Positive-tap theorem for incoherent microwave photonic filters

1. Premises and conventions

A microwave photonic filter writes a radio-frequency (RF) signal on N optical carriers, weights and delays each carrier, and converts the light back into a current. Each weighted, delayed copy of the signal is a tap. The filter is called incoherent when the detected powers of the taps add without interference terms.

Fields are complex, with time dependence exp(+iωt). They occupy one spatial mode and one polarization, and are normalized so that |E|² is the optical power. Wavelengths are vacuum wavelengths, and c is the speed of light in vacuum. The drive is the dimensionless tone

x(t) = m cos Ωt,  Ω = 2πf.

All responses are taken to first order in the modulation depth m. The transfer function H(f) is defined through the photocurrent:

I(t) = I₀ + m Re[H(f) exp(iΩt)].  (1)

I₀ is the bias current, present without any drive. H has the unit of a current. H(0), the limit of H as f → 0, is the gain for a constant (DC) drive and is a different quantity from I₀. A ratio of current amplitudes is expressed in decibels as 20 log₁₀ of the ratio.

Premise 1 (source). The carriers k = 0, …, N − 1 are monochromatic. They have distinct frequencies ν_k = ω_k/2π, constant powers P_k ≥ 0 and arbitrary constant phases.

Premise 2 (modulation). The field of carrier k is multiplied by the real factor √(1 + s_k x(t)), with m|s_k| < 1. Its power thus becomes P_k[1 + s_k x(t)]. A real factor adds no phase modulation and is called chirp-free. The slopes s_k do not depend on f and share one sign, chosen as s_k ≥ 0.

Premise 3 (paths). Path k multiplies the power by a constant η_k ≥ 0, adds a constant phase, and delays the envelope by τ_k without changing its shape.

Premise 4 (detection). All paths end on one linear photodiode of responsivity ρ > 0. The current is ρ|E|² with the components above an electrical bandwidth B removed and those up to B unchanged. The drive obeys f ≤ B, and any two carriers are more than 2B apart.

2. The intensities add

By Premises 1 to 3 the field at the photodiode is

E(t) = Σ_k √(η_k P_k) U_k(t) exp(iω_k t + iφ_k),

U_k(t) = √(1 + s_k x(t − τ_k)),

where φ_k collects the constant phases of source and path. Multiply by the complex conjugate and separate the terms with equal indices:

|E|² = Σ_k η_k P_k |U_k|² + Σ_(k≠l) √(η_k P_k η_l P_l) U_k U_l* exp[i(ω_k − ω_l)t + i(φ_k − φ_l)].  (2)

To first order in m the product U_k U_l* contains the frequencies 0 and ±f. A cross term of (2) therefore oscillates at |ν_k − ν_l| or at |ν_k − ν_l| ± f. By Premise 4 the lowest of these exceeds 2B − B = B, so every cross term is removed. What remains is

I(t) = ρ Σ_k η_k P_k |U_k(t)|².  (3)

The phases φ_k have dropped out, and no average over them was taken. Equation (3) thus holds for the phase-locked lines of a frequency comb as well as for independent lasers.

3. The taps are non-negative

Insert |U_k|² = 1 + s_k x(t − τ_k) into (3):

I(t) = I₀ + Σ_k a_k x(t − τ_k),

I₀ = ρ Σ_k η_k P_k,  a_k = ρ η_k P_k s_k.  (4)

Each factor of the tap weight a_k is non-negative: ρ by Premise 4, η_k by Premise 3, P_k by Premise 1 and s_k by Premise 2. Hence

a_k ≥ 0 for every k.  (5)

An attenuator or an amplifier changes the size of η_k and leaves its sign alone. An optical phase shifter changes φ_k, which is absent from (4). Neither can produce a negative weight.

Now write x(t − τ_k) = m Re[exp(iΩt) exp(−iΩτ_k)] and compare (4) with (1). The transfer function equals the tap sum S:

H(f) = S(f),  S(f) = Σ_k a_k exp(−i2πfτ_k).  (6)

S is defined by this formula for all real f, and it is the response of the filter for 0 ≤ f ≤ B. Its value at zero frequency, S(0) = Σ_k a_k, is real and non-negative.

4. The theorem

Statement. Under Premises 1 to 4, for any number of taps and any delays,

|H(f)| ≤ H(0).  (7)

Equality holds at a frequency f if and only if f(τ_k − τ_l) is an integer for every pair of taps with non-zero weights.

Proof. Multiply (6) by its conjugate and join the terms (k, l) and (l, k):

|S(f)|² = Σ_k a_k² + 2 Σ_(k<l) a_k a_l cos[2πf(τ_k − τ_l)].

At f = 0 every cosine equals 1:

S(0)² = Σ_k a_k² + 2 Σ_(k<l) a_k a_l.

Subtract, and use 1 − cos 2u = 2 sin²u:

S(0)² − |S(f)|² = 4 Σ_(k<l) a_k a_l sin²[πf(τ_k − τ_l)].  (8)

Identity (8) holds for real weights of either sign. By (5), each term on its right side is non-negative, so |S(f)|² ≤ S(0)². Since S(0) ≥ 0, taking the square root gives (7). A sum of non-negative terms vanishes if and only if each term vanishes. For a pair with a_k a_l > 0 this requires the sine to vanish, which is the stated condition. ∎

5. Consequences

(a) No rejection of DC. If the filter passes some frequency f₀ with |H(f₀)| ≥ g, then (7) gives H(0) ≥ g. Conversely, H(0) = 0 forces every a_k to vanish, and then H vanishes at all frequencies. The filter cannot reject DC while passing an RF band, whatever the choice of powers and delays.

For the rest of this section let S(0) > 0, and normalize:

p_k = a_k/S(0),  h(f) = S(f)/S(0) = Σ_k p_k exp(−i2πfτ_k).

The p_k are non-negative and sum to 1. They define a mean delay and a delay variance:

τ_m = Σ_k p_k τ_k,  σ² = Σ_k p_k τ_k² − τ_m².

(b) A band next to DC is passed as well. Divide (8) by S(0)² and use sin²u ≤ u²:

1 − |h(f)|² ≤ 4π²f² Σ_(k<l) p_k p_l (τ_k − τ_l)².

The sum over k < l is half of the sum over all k and l. Expanding the square gives

½ Σ_k Σ_l p_k p_l (τ_k² − 2τ_k τ_l + τ_l²) = Σ_k p_k τ_k² − τ_m² = σ².

Therefore

|h(f)|² ≥ 1 − (2πfσ)².  (9)

Let f_h be the half-power frequency, the smallest positive f with |h|² = 1/2, where such a frequency exists. At f_h, (9) requires (2πf_hσ)² ≥ 1/2, so

f_h ≥ 1/(2√2 πσ).  (10)

For a given spread of delays, the low-pass band cannot be made narrower than this.

(c) A strong passband copies the low-pass band. Choose a frequency f₀ and write h(f₀) = |h(f₀)| exp(iψ). Define the unit-modulus numbers

z_k = exp(−i2πf₀τ_k − iψ),  so that  Σ_k p_k z_k = |h(f₀)|.

For any offset δ,

exp(−iψ) h(f₀ + δ) − h(δ) = Σ_k p_k (z_k − 1) exp(−i2πδτ_k).

By the triangle inequality the modulus of the right side is at most Σ_k p_k |z_k − 1|. By the Cauchy–Schwarz inequality with the non-negative weights p_k, this is at most the square root of

Σ_k p_k |z_k − 1|² = Σ_k p_k (2 − 2 Re z_k) = 2 − 2|h(f₀)|.

The moduli of two complex numbers differ by no more than the modulus of their difference. Hence

| |h(f₀ + δ)| − |h(δ)| | ≤ √(2 − 2|h(f₀)|).  (11)

If a passband reaches the full height, |h(f₀)| = 1, the right side is zero. The magnitude response around f₀ is then identical to that around DC. A passband of full height cannot be shaped independently of the low-pass band.

6. Equally spaced taps

Let τ_k = τ₀ + kT, with a delay step T ≠ 0 of either sign. Then

S(f) = exp(−i2πfτ₀) Σ_k a_k exp(−i2πfkT).  (12)

The prefactor has unit modulus. Raising f by 1/|T| changes the phase of term k by a whole multiple of 2π. So |S| is periodic, with the period

F = 1/|T|,  (13)

called the free spectral range. In particular |S(nF)| = S(0) for every integer n and for any non-negative weights.

Suppose that two neighbouring taps both have non-zero weight. The equality condition of the theorem, applied to this pair, requires fT to be an integer. The multiples of F are then the only frequencies at which |S| reaches S(0). Any period of |S| must carry f = 0 into such a frequency, so F is the smallest period.

For N equal weights a_k = a, the sum in (12) is geometric. With w = exp(−i2πfT) it equals a(1 − w^N)/(1 − w). Use |1 − exp(−iu)| = 2|sin(u/2)| in numerator and denominator, and divide by S(0) = Na:

|h(f)| = |sin(Nπf/F)| / (N |sin(πf/F)|).  (14)

At the multiples of F the limit of (14) is 1. The zeros lie at f = jF/N, for integers j that are not multiples of N. The index k has mean (N − 1)/2 and mean square (N − 1)(2N − 1)/6, so its variance is (N² − 1)/12 and

σ = |T| √((N² − 1)/12).  (15)

7. Taps made by dispersion

Now let a single fibre supply all the delays. Premises 1, 2 and 4 are kept, and the following two are added. Premise 6 takes the place of Premise 3.

Premise 5 (comb). The carriers are equally spaced in frequency, by Δν > 2B, around a centre frequency ω_c:

ω_k = ω_c + 2πΔν [k − (N − 1)/2].

They pass through one common modulator, with s_k = 1.

Premise 6 (fibre). The fibre is linear and has length L. It multiplies the spectral component at ω by √η exp[−iβ(ω)L], with a constant power transmission η and the propagation constant

β(ω) = β₀ + β₁(ω − ω_c) + ½β₂(ω − ω_c)²,  β₂ ≠ 0.  (16)

Step 1: sidebands. To first order in m the modulator factor is

√(1 + m cos Ωt) = 1 + (m/4) exp(iΩt) + (m/4) exp(−iΩt).

Line k thus enters the fibre as a carrier at ω_k with two sidebands at ω_k ± Ω.

Step 2: phases. Since (16) is quadratic, its Taylor expansion about ω_k ends at the second order:

β(ω_k ± Ω)L = β(ω_k)L ± Ωτ_k + θ,  (17)

τ_k = L[β₁ + β₂(ω_k − ω_c)],  θ = ½β₂LΩ² = 2π²β₂Lf².

Here τ_k is the group delay L dβ/dω of line k. The phase θ is the same for both sidebands and for all lines.

Step 3: envelope. The phase β(ω_k)L is common to the carrier and its sidebands and goes into φ_k. The envelope at the output is

U_k = 1 + (m/4) exp(−iθ) [exp(iΩ(t − τ_k)) + exp(−iΩ(t − τ_k))]

= 1 + (m/2) exp(−iθ) cos Ω(t − τ_k).

For U = 1 + ε, the first-order power is |U|² = 1 + 2 Re ε. So

|U_k|² = 1 + m cos θ cos Ω(t − τ_k).  (18)

Step 4: detection. The fibre has created no new frequencies, so the argument of Section 2 still removes the cross terms, and (3) applies. Insert (18) and compare with (1):

H(f) = S(f) cos θ(f),  a_k = ρηP_k ≥ 0.  (19)

The real factor cos θ is called the fading factor. It equals 1 at f = 0, and its modulus never exceeds 1. Hence

|H(f)| ≤ |S(f)| ≤ S(0) = H(0).

The bound (7) and consequence (a) hold for the dispersive filter. Results (9) to (15) apply to its tap sum.

Step 5: delay step. By (17) and Premise 5, neighbouring lines differ in delay by

T = τ_(k+1) − τ_k = 2πβ₂LΔν,  (20)

which does not depend on k. The taps are equally spaced, and Section 6 applies.

Step 6: wavelength form. The dispersion parameter D is the change of group delay per unit length and unit wavelength, taken at λ_c = 2πc/ω_c. From ω = 2πc/λ follows dω/dλ = −2πc/λ², so

D = (1/L) dτ/dλ = β₂ dω/dλ = −2πcβ₂/λ_c².  (21)

Define the wavelength spacing Δλ as the frequency spacing converted at the centre of the comb:

Δλ = λ_c²Δν/c.  (22)

Insert β₂ = −Dλ_c²/(2πc) and Δν = cΔλ/λ_c² into (20). The factors 2π, c and λ_c² cancel:

T = −DLΔλ,  F = 1/(|D|LΔλ).  (23)

The minus sign reflects the numbering of the lines by rising frequency. For D > 0 a line of higher index has a shorter wavelength and arrives earlier.

Step 7: heights of the repeated passbands. By (20), β₂L = T/(2πΔν), so the phase in (17) can be written as

θ(f) = πTf²/Δν,  |θ| = πf²/(FΔν).  (24)

At f = nF the tap sum has its full height, and (19) gives

|H(nF)|/H(0) = |cos(πn²F/Δν)|,  (25)

whatever the non-negative line powers are, provided that they are not all zero. The fading factor first vanishes where |θ| = π/2, at

f_z = √(FΔν/2).  (26)

If the first repeat lies within the detector band, then F ≤ B < Δν/2. The angle πF/Δν is then between 0 and π/2, and (25) gives |H(F)| < H(0). The period (23) therefore belongs to the magnitude of the tap sum. The full response is that periodic pattern multiplied by |cos θ|.

8. Two premises that cannot be dropped

Common sign of the slopes. Keep Premises 1, 3 and 4, but let s_k = (−1)^k. Take an even number N of equally spaced taps with equal detected powers. Every optical power is still non-negative, and there is still one photodiode. The weights, however, are a_k = (−1)^k a. They cancel in pairs at f = 0. At f = F/2 the phase factor of term k in (12) is (−1)^k, which undoes the alternation. Hence

H(0) = 0,  |H(F/2)| = Na.

For F/2 ≤ B this filter rejects DC and passes an RF band. Non-negative intensities alone do not imply (7).

Absence of chirp ahead of a dispersive fibre. Replace the modulator factor by (1 + x)^((1 + iα)/2), with a real chirp parameter α. Its squared modulus is still 1 + x. To first order it equals 1 + (1 + iα)x/2, so both sidebands acquire the factor 1 + iα. Step 3 now gives

U_k = 1 + (m/2)(1 + iα) exp(−iθ) cos Ω(t − τ_k).

Since Re[(1 + iα) exp(−iθ)] = cos θ + α sin θ, equation (19) becomes

H(f) = S(f)(cos θ + α sin θ).  (27)

Let F ≤ B and choose α = tan θ(F). At f = F the bracket equals 1/cos θ(F), which exceeds 1, so |H(F)| > H(0) although every a_k is non-negative. The fibre has converted phase modulation into intensity modulation.

9. Numerical illustration

A Kerr comb with a line spacing Δλ = 0.8 nm feeds one chirp-free modulator, L = 5 km of fibre and one photodiode. The comb is modelled by Premise 5, with an assumed centre wavelength λ_c = 1550 nm and an assumed number N = 20 of lines of equal power. Standard fibre is modelled by Premise 6, with an assumed D = 17 ps/(nm km). Also assumed are a detected power ηP_k = 0.1 mW per line, a responsivity ρ = 0.8 A/W and a bandwidth B = 40 GHz. All results below belong to this model.

Line spacing. Equation (22) gives Δν = 99.8 GHz. This exceeds 2B = 80 GHz, so the beats between lines are removed and the intensities add.

Weights. Each tap has a = ρηP_k = 0.0800 mA. The DC gain is H(0) = Na = 1.60 mA.

Delays. Equation (21) gives β₂ = −21.7 ps²/km. By (23) the delay step and the period are

|T| = 68 ps,  F = 14.7 GHz.

Within the detector band the tap sum reaches its full height at DC, at F and at 2F = 29.4 GHz.

Widths. By (14) the first zero of the tap sum lies at F/N = 735 MHz. Solving |h|² = 1/2 with (14) gives f_h = 326 MHz. Equation (15) gives σ = 392 ps, for which (10) demands f_h ≥ 287 MHz, and this is satisfied. The passbands of the tap sum at F and 2F copy the band around DC, each with a full half-power width 2f_h = 652 MHz.

Fading. By (26) the fading factor first vanishes at f_z = 27.1 GHz, between F and 2F. Equations (24) and (25) give

at F:  |θ| = 0.463 rad,  |H|/H(0) = 0.895,  or 0.97 dB below DC;

at 2F:  |θ| = 1.85 rad,  |H|/H(0) = 0.277,  or 11.2 dB below DC.

The filter passes the band at 14.7 GHz with a gain of 1.43 mA, and it passes DC with the larger gain of 1.60 mA. Reweighting the comb lines changes the shape of the passbands, but by (25) it leaves the ratio of these two gains at 0.895.

The relative gain |H|/H(0), from (14), (19) and (24), is plotted against the offset δ above DC, F and 2F, for N = 20 lines of equal power and L = 5 km. The three curves share one tap sum, and with it the zeros at the multiples of F/N = 735 MHz, so they differ only through the fading factor. They start at 1, 0.895 and 0.277, and none rises above the DC gain, as (7) requires.

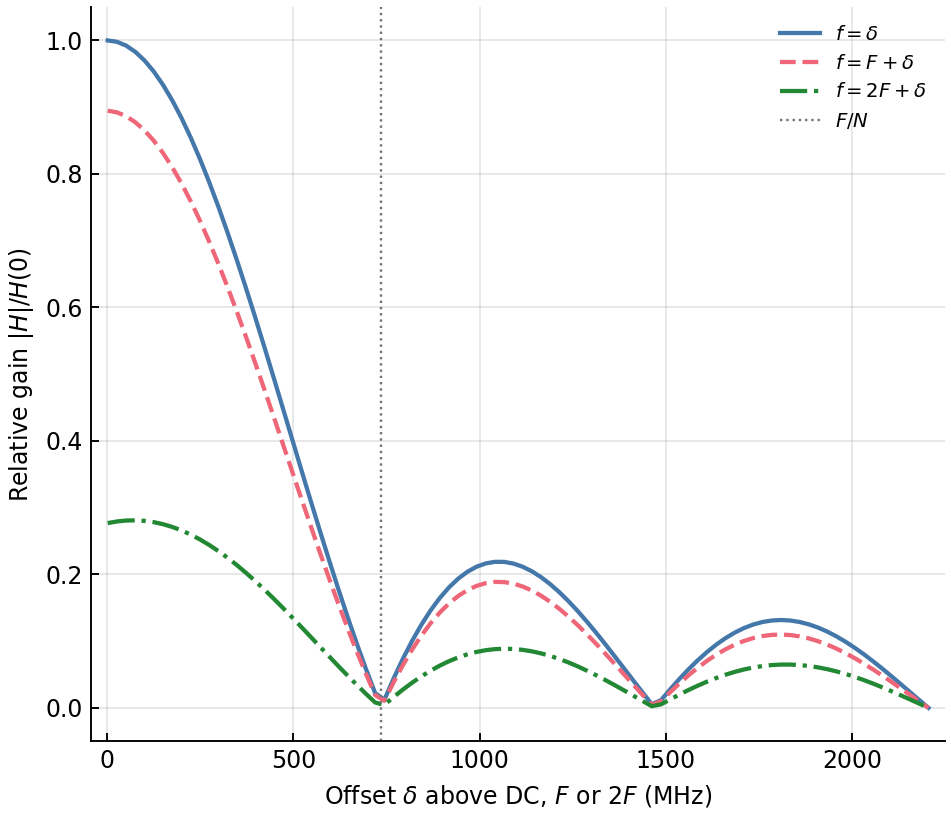

